Dear colleague,

A puddle left on bare silicon takes up oxygen from the gas above it and turns some of the wafer into silica while it dries. The five problems below build the yield step by step, and the last puts in the numbers for your residual puddle.

**Conventions.** The film is flat and wide, so everything depends on the height $z$ above the silicon. The water is at rest and evaporates from its top surface, so the thickness falls as $h(t)=h_0-et$ with constant speed $e$. Concentrations count O₂ molecules per volume. The top of the water is held at concentration $c$. The silicon consumes oxygen at the rate $kC_s$ per area, where $C_s$ is the concentration at $z=0$ and $k$ is a constant speed. Each O₂ consumed makes one SiO₂ unit. The diffusivity of oxygen in the water is $D$, and $N$ counts SiO₂ units formed per area.

## Problem 1. How fast does a film of fixed thickness feed the silicon?

Hold the thickness at $h$ and wait for a steady state. Find the oxygen flux $J$ into the silicon.

**Solution.** In the steady state no oxygen accumulates, so the concentration is linear in $z$ and the same flux crosses every height:

$$J=\frac{D\,(c-C_s)}{h}=kC_s .$$

The second equality gives $C_s=c/(1+kh/D)$, hence

$$J(h)=\frac{kc}{1+kh/D}=\frac{c}{1/k+h/D}.$$

The two terms in the last denominator are resistances in series, one for the reaction and one for diffusion. Thinning the film lowers the second, so the silicon oxidises faster as the puddle dries.

## Problem 2. How much silica forms before the puddle is gone?

Assume that the flux at each instant is the steady flux for the thickness at that instant. This is the quasi-steady premise. Find the total yield.

**Solution.** The yield is the flux integrated over the drying time $h_0/e$. Since $dh=-e\,dt$, time can be exchanged for thickness:

$$N=\int_0^{h_0/e}J\,dt=\frac1e\int_0^{h_0}\frac{kc\,dh}{1+kh/D}.$$

The integrand is $cD$ times the derivative of $\ln(1+kh/D)$. Therefore

$$\boxed{N=\frac{cD}{e}\,\ln\!\left(1+\frac{kh_0}{D}\right)}$$

It is handy to write $A=kh_0/D$, the ratio of the initial diffusion resistance to the reaction resistance. Because $\ln(1+A)<A$ for $A>0$, the yield stays below $kch_0/e$, the value it would have if the silicon saw the full concentration $c$ throughout. For $A\to0$ it approaches that value.

You may be tempted to drop the reaction resistance and use $J=Dc/h$. The integral then diverges at $h\to0$. The finite $k$ is what keeps the last moments of drying from giving an infinite yield, and so it must stay in the formula even for large $A$.

## Problem 3. What do you gain by blowing the puddle off early?

Suppose a gas knife removes the film at once when its thickness has fallen to $h_1$. Find the silica formed by then, and the thickness $h_{1/2}$ at which half of the full yield has formed.

**Solution.** The same integral now runs from $h_1$ to $h_0$:

$$N(h_1)=\frac{cD}{e}\,\ln\frac{D+kh_0}{D+kh_1}.$$

Half of the full yield requires $(1+A)/(1+kh_{1/2}/D)=\sqrt{1+A}$, which gives

$$h_{1/2}=\frac Dk\left(\sqrt{1+A}-1\right).$$

Since $\sqrt{1+A}<1+A/2$, this thickness is less than $h_0/2$. The second half of the drying time therefore makes more silica than the first, and a removal at half thickness avoids more than half of the yield.

## Problem 4. How far can the quasi-steady premise mislead us?

The film also stores oxygen, which Problem 2 ignored. Let the concentration $C(z,t)$ obey the full diffusion equation, and let it start anywhere between 0 and $c$. Bound the difference between the true yield $N_\text{true}$ and $N$.

**Solution.** The full problem is

$$\partial_tC=D\,\partial_z^2C,\qquad C(h,t)=c,\qquad D\,\partial_zC\big|_{z=0}=kC_s .$$

By the maximum principle, $0\le C\le c$ holds at all later times too. Define two moments of the stored oxygen,

$$M=\int_0^hC\,dz,\qquad Q=\int_0^h(h-z)\,C\,dz .$$

Differentiate $Q$, insert the diffusion equation and integrate by parts in $z$:

$$\dot Q=-eM+Dc-(D+kh)\,C_s .$$

Solve for $C_s$ and multiply by $k$. With $w=k/(D+kh)$,

$$kC_s=J(h)-w\,(eM+\dot Q).$$

The first term is the flux of Problem 1, so the second is the whole effect of storage. Integrate it over the drying time. Because $\dot w=ew^2$ and $Q$ vanishes when the film is gone, an integration by parts in time gives

$$N_\text{true}-N=w(h_0)\,Q(0)-\int_0^{h_0}w\,(M-wQ)\,dh .$$

Now $Q\le hM$ and $wh<1$, so $0\le M-wQ\le M\le ch$. At the start, $Q(0)\le ch_0^2/2$. Inserting these limits yields

$$-c\left[h_0-\frac Dk\ln(1+A)\right]\;\le\;N_\text{true}-N\;\le\;\frac{ch_0}{2}\,\frac{A}{1+A}.$$

Both bounds are smaller in size than $ch_0$, the oxygen content of a saturated puddle. They hold whether the water arrives degassed, saturated or in between.

## Problem 5. Your puddle in nitrogen with a little oxygen

A residual puddle of 50 µm dries at 300 K under nitrogen at a total pressure of 1 atm. Oxygen supplies 1 percent of that pressure at the water surface. Find the silica yield, the uncertainty from storage, and the oxygen fraction that would keep the yield at 1 SiO₂ unit per nm².

**Solution.** We need four parameters, and I have assumed all of them, so the results belong to this model puddle:

| Assumed parameter | Value |
|---|---|
| Ratio $L$ of dissolved to gas-phase O₂ concentration | 0.03 |
| Diffusivity $D$ | 2 × 10⁻⁹ m²/s |
| Surface consumption speed $k$ | 10⁻⁵ m/s |
| Evaporation speed $e$ | 1 µm/s |

*Concentration at the top.* Treat the gas as ideal and the water surface as in equilibrium with it. With oxygen fraction $x$ and total pressure $p$,

$$c=\frac{L\,x\,p}{k_BT},$$

which is 7.34 × 10¹⁵ cm⁻³.

*Yield.* The resistance ratio is $A=kh_0/D=$ 0.250, and the puddle lasts 50 s. The boxed formula gives

$N=$ 3.28 SiO₂ units per nm².

With a mass of 60.09 amu per unit, this is 0.327 mg/m² of silica. It is 89.3 percent of the ceiling $kch_0/e$, so with these parameters the surface reaction sets most of the resistance.

The integration over the drying time in Problem 2 gives the yield plotted here against the initial thickness, together with the ceiling $kch_0/e$, for fixed $c=$ 7.34 × 10¹⁵ cm⁻³, $D=$ 2 × 10⁻⁹ m²/s, $k=$ 10⁻⁵ m/s and $e=$ 1 µm/s. At your 50 µm the two curves are still close, but for thicker puddles the yield falls further and further below the ceiling, because diffusion through the water adds more resistance.

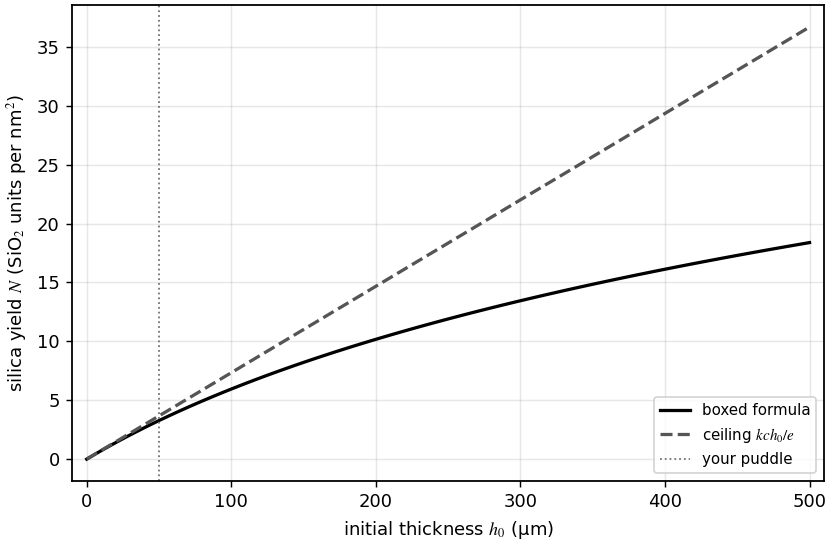

*Storage.* Divided by $N$, the bounds of Problem 4 place the true yield between 1.2 percent below and 1.1 percent above the quasi-steady value.

*Early removal.* Half of the silica has formed when the film is still 23.6 µm thick.

*Oxygen limit.* At fixed $L$, $D$, $k$, $e$, $T$ and $p$, the yield is proportional to $x$. The target of 1 unit per nm² therefore requires

$$x_\text{max}=x\,\frac{N_\text{max}}{N},$$

or 0.305 percent oxygen. Faster evaporation helps in the same proportion: at fixed $c$, $D$, $k$ and $h_0$, doubling $e$ halves $N$. Halving the initial thickness does less, because $\ln(1+A/2)>\tfrac12\ln(1+A)$; here it leaves 52.8 percent of the yield.